Static etch and mechanical removal in copper polishing: a wrong sum and its repair

The attempt in §2 is wrong. It adds the measured static etch rate to a mechanical removal rate as if the two were independent. Both draw on the same surface film, and the sum counts the supply of that film twice.

1. Premises and notation

(a) The copper surface consists of equivalent sites. Each is bare or covered by a reaction film. The covered fraction is θ.

(b) Film formation on a site binds a copper layer of thickness a. Film removal carries this copper away and leaves the site bare. Bare metal is neither dissolved nor abraded directly.

(c) Each step has a constant probability per unit time. Multiplied by a, these probabilities become three speeds, in copper thickness per unit time:

f: film formation, acting on bare sites
d: dissolution, acting on covered sites
m: mechanical action, acting on covered sites

On a covered site the probabilities of dissolution and of mechanical removal add. Both f and d are positive.

(d) m = KPV. Here P is the pressure, V the speed of the pad relative to the wafer, and K a constant. P and V are uniform. Temperature and slurry composition are fixed, and f, d and K do not depend on P, V or θ.

(e) The removal rate R is the copper thickness carried away per unit time in the steady state. The static etch rate R₀ is the value of R measured in the same slurry at m = 0.

Setting: a model of an inhibited slurry, meaning d ≪ f, with assumed values f = 500 nm/min and d = 2 nm/min. With an assumed K = 5 × 10⁻¹³ Pa⁻¹, a pressure P = 20 kPa and a speed V = 1 m/s give m = 600 nm/min. Call this the working point. All numbers below, R₀ included, belong to this model.

2. The wrong attempt

Plan: find the chemical rate, find the mechanical rate, add them.

Step 1. Lift the pad, so m = 0. Formation balances dissolution, f(1 − θ) = dθ. The coverage and the static etch rate are

θ₀ = f/(f + d),  R₀ = dθ₀ = fd/(f + d).  (W1)

A static etch measurement on the model returns R₀ = 1.992 nm/min.

Step 2. Polish, and leave dissolution out on the ground that Step 1 has counted it. Formation balances abrasion, f(1 − θ) = mθ. The coverage and the mechanical term are

θ_m = f/(f + m),  R_m = mθ_m = fm/(f + m).  (W2)

At the working point R_m = 272.73 nm/min.

Step 3 (wrong). Declare the two rates independent and add:

R_w = R₀ + R_m = fd/(f + d) + fm/(f + m).  (W3, wrong)

Wrong answer at the working point: R_w = 274.72 nm/min.

The sum passes two checks. At m = 0 it gives R₀, and for d → 0 it gives R_m. Neither check tests the addition, since in each one of the two terms vanishes.

3. The symptom

The ceiling is broken. By premise (b), all copper that leaves has first been bound in film. In the steady state the removal rate therefore equals the formation flux:

R = f(1 − θ) ≤ f.  (1)

Now let PV grow without bound in (W3). Then R_m → f, and

R_w → f + R₀ = 501.99 nm/min.

This exceeds the 500 nm/min at which a completely bare surface forms film. The attempt removes film faster than film can be made.

To locate the crossing, write R_m = f − f²/(f + m). Then

R_w − f = fd/(f + d) − f²/(f + m).

This is positive when d(f + m) > f(f + d), that is, for m > f²/d = 1.25 × 10⁵ nm/min. Beyond that value (1) would need a negative coverage. The crossing lies at 208 times the working value of m, so comparing R_w with f at the working point does not reveal the fault. Taking the limit does.

The film balance fails at finite m too. If R_w were the steady rate, (1) would fix the coverage at θ_w = 1 − R_w/f. Dissolution and abrasion at that coverage remove (d + m)θ_w, which should equal R_w. Inserting (W3) gives instead

R_w − (d + m)θ_w = dm(2f + d + m)/[(f + d)(f + m)].  (2)

The right side is positive for every m > 0. At the working point θ_w = 0.4506. Film then forms at 274.72 nm/min and is removed at 271.24 nm/min. The coverage would rise, so the state is not steady.

The rule of addition also depends on labels. Set d = 0 and divide the mechanical action into two equal parts, m/2 each. Nothing physical has changed. Yet solving for each part alone and adding gives

2 × f(m/2)/(f + m/2) = fm/(f + m/2)

in place of fm/(f + m). At the working value of m this is 375.0 nm/min in place of 272.7 nm/min. A rule that gives two rates for one process is false.

4. The faulty line

The fault is in (W3). Lines (W1) and (W2) are correct, each for its own experiment: (W1) without the pad, (W2) without dissolution. Written with coverages, the sum reads

R_w = dθ₀ + mθ_m.

It assigns two coverages to one surface. At the working point they are θ₀ = 0.9960 and θ_m = 0.4545.

The same sum can be written through the formation fluxes:

R_w = f(1 − θ₀) + f(1 − θ_m).

The supply f appears twice. The expression is the total loss from two separate surfaces of equal area, one etched and one abraded, each forming its own film.

Premise (c) lets d and m add on a covered site. It does not let R₀ and R_m add, because each of these contains a coverage that the other process changes. Abrasion strips film that would have dissolved, and dissolution strips film that would have been abraded. The rate R₀ belongs to the coverage θ₀, and the surface leaves that coverage once polishing starts.

5. The mended derivation

Use one coverage and one balance, with all three processes acting together:

a ∂θ/∂t = f(1 − θ) − (d + m)θ.  (3)

The equation is linear. Any departure from its steady solution decays as exp(−t/τ), with τ = a/(f + d + m). The steady state is thus unique and is reached from any initial coverage. From here on θ denotes the steady value. Setting the left side of (3) to zero gives

θ = f/(f + d + m).  (4)

Both removal paths act on this coverage, so R = dθ + mθ:

R = f(d + m)/(f + d + m),  m = KPV.  (5)

This is the three-rate removal law. It holds under premises (a) to (e), at times t ≫ τ after the last change of P or V.

Check by following one site. It stays bare for a mean time a/f. It then stays covered for a mean time a/(d + m). Each full cycle removes a thickness a. Dividing a by the sum of the two times gives

1/R = 1/f + 1/(d + m),  (6)

which is (5) again. The two removal paths are in parallel, so d and m add. Formation and removal are in series, so their times add.

Consequences of (5):

Intercept. At m = 0, R = fd/(f + d) = R₀. The static etch rate is smaller than d, since a fraction 1 − θ₀ of the sites is bare.

Slope. ∂R/∂m = f²/(f + d + m)² = θ². The rate rises with PV, and the slope falls as the film thins out. The initial slope is θ₀² = 0.9920, whereas (W3) gives 1.

Saturation. For m ≫ f + d, θ → 0 and R → f. By (6), R < f at every finite m, so the ceiling (1) is respected.

The static rate can still be split off. Subtracting R₀ from (5),

R = R₀ + f²m/[(f + d)(f + d + m)] = R₀ + θ₀θm.  (7)

The term added to R₀ depends on d. It tends to f − R₀, which is the room left below the ceiling, and it reaches half of that at m = f + d.

A measured R₀ is used correctly by converting it to d first. Inverting (W1) gives d = fR₀/(f − R₀), hence f + d = f²/(f − R₀). Then (7) becomes

R = R₀ + (f − R₀)²m/[f² + (f − R₀)m].  (8)

At the working point θ = 0.4537 and

R = 273.14 nm/min.

Of this, dissolution carries dθ = 0.91 nm/min and abrasion carries mθ = 272.23 nm/min.

6. Size of the error

Absolute error. Define Δ = R_w − R. It has one part from each misassigned coverage:

Δ = d(θ₀ − θ) + m(θ_m − θ),

d(θ₀ − θ) = fdm/[(f + d)(f + d + m)],

m(θ_m − θ) = fdm/[(f + m)(f + d + m)].

Both parts are positive for m > 0, so the attempt overestimates the rate. Their sum is

Δ = fdm(2f + d + m)/[(f + d)(f + m)(f + d + m)].  (9)

At the working point the parts are 1.085 and 0.495 nm/min, and Δ = 1.58 nm/min.

A second form follows from R − R_m = f²d/[(f + m)(f + d + m)]:

Δ = R₀ − f²d/[(f + m)(f + d + m)].  (10)

The subtracted term equals R₀ at m = 0 and falls steadily to zero. So Δ rises from 0 toward R₀. In saturation the whole of the added static rate is error.

Relative error. Divide (9) by (5) and use m(2f + d + m) = (f + m)(d + m) + f(m − d):

ε = Δ/R = [d/(f + d)] × [1 + f(m − d)/((f + m)(d + m))].  (11)

It vanishes at m = 0 and tends to d/(f + d) = 0.398 % for large m. At the working point ε = 0.578 %.

Values for the inhibited slurry, with m, R, R_w and Δ in nm/min:

m | R, correct | R_w, wrong | Δ | ε in %
0 | 1.99 | 1.99 | 0 | 0
10 | 11.72 | 11.80 | 0.08 | 0.66
50 | 47.10 | 47.45 | 0.35 | 0.73
250 | 167.55 | 168.66 | 1.11 | 0.66
600 | 273.14 | 274.72 | 1.58 | 0.58
2000 | 400.08 | 401.99 | 1.91 | 0.48
20000 | 487.81 | 489.80 | 1.99 | 0.41

Worst case. Put u = m − d. The fraction inside the second bracket of (11) has the sign of u, so the maximum lies at u > 0. There the fraction equals

f/[f + 3d + u + 2d(f + d)/u].

The denominator is least at u = s, where s = √[2d(f + d)]. Hence

ε_max = [d/(f + d)] × [1 + f/(f + 3d + 2s)]  at m = d + s.  (12)

In the setting, ε_max = 0.733 % at m = 46.8 nm/min. The second bracket is less than 2, so at every m

ε < 2d/(f + d) = 2R₀/f.

The total rate is thus wrong by less than 1 % at any pressure and speed. This smallness comes from d ≪ f. For a more weakly inhibited model slurry, with an assumed d = 100 nm/min and the same f and m, the correct rate is 291.7 nm/min. The wrong sum gives 356.1 nm/min, an error of 22.1 %.

The mechanical action m is varied in the plot, which compares the correct rate (5) with the wrong sum (W3) for this more weakly inhibited slurry, at fixed f = 500 nm/min and d = 100 nm/min. At small m both curves approach its static etch rate, R₀ = 83.3 nm/min. As m grows, R approaches the ceiling f from below, whereas R_w crosses it at m = f²/d = 2500 nm/min and tends to f + R₀ = 583.3 nm/min.

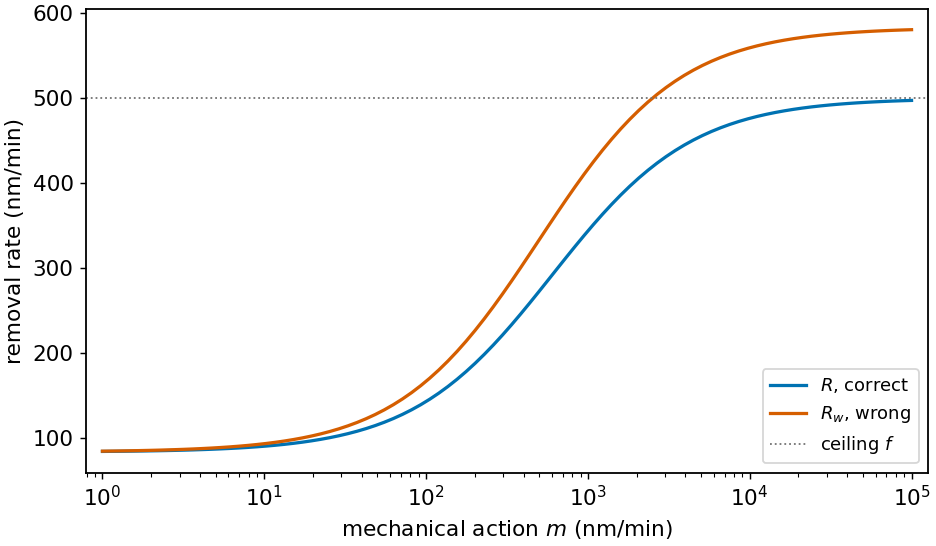

Error in the chemical contribution. Return to d = 2 nm/min and ask how much the polishing rate drops if dissolution is suppressed at fixed f and m. The attempt answers R₀ = 1.99 nm/min. The correct drop is R − R_m = 0.412 nm/min. It is smaller than the dissolution flux dθ, because the coverage rises from θ to θ_m and abrasion takes over part of that flux. The attempt overstates the drop by the factor

R₀/(R − R_m) = (f + m)(f + d + m)/[f(f + d)],  (13)

which is 4.83 at the working point and grows without bound with m.

Error with the unsaturated mechanical term. If R₀ is added directly to KPV, the wrong law is R₀ + m. It keeps the static coverage for dissolution and assigns full coverage to abrasion. By (7), and since m − R_m = m²/(f + m), its excess is

R₀ + m − R = m(1 − θ₀θ) = Δ + m²/(f + m).  (14)

This version crosses the ceiling already at m = f − R₀. At the working point it gives 602.0 nm/min against the correct 273.1 nm/min, too high by 120 %. Of the excess, 1.58 nm/min comes from treating the two removal paths as independent, and 327.27 nm/min from ignoring the depletion of the film by abrasion.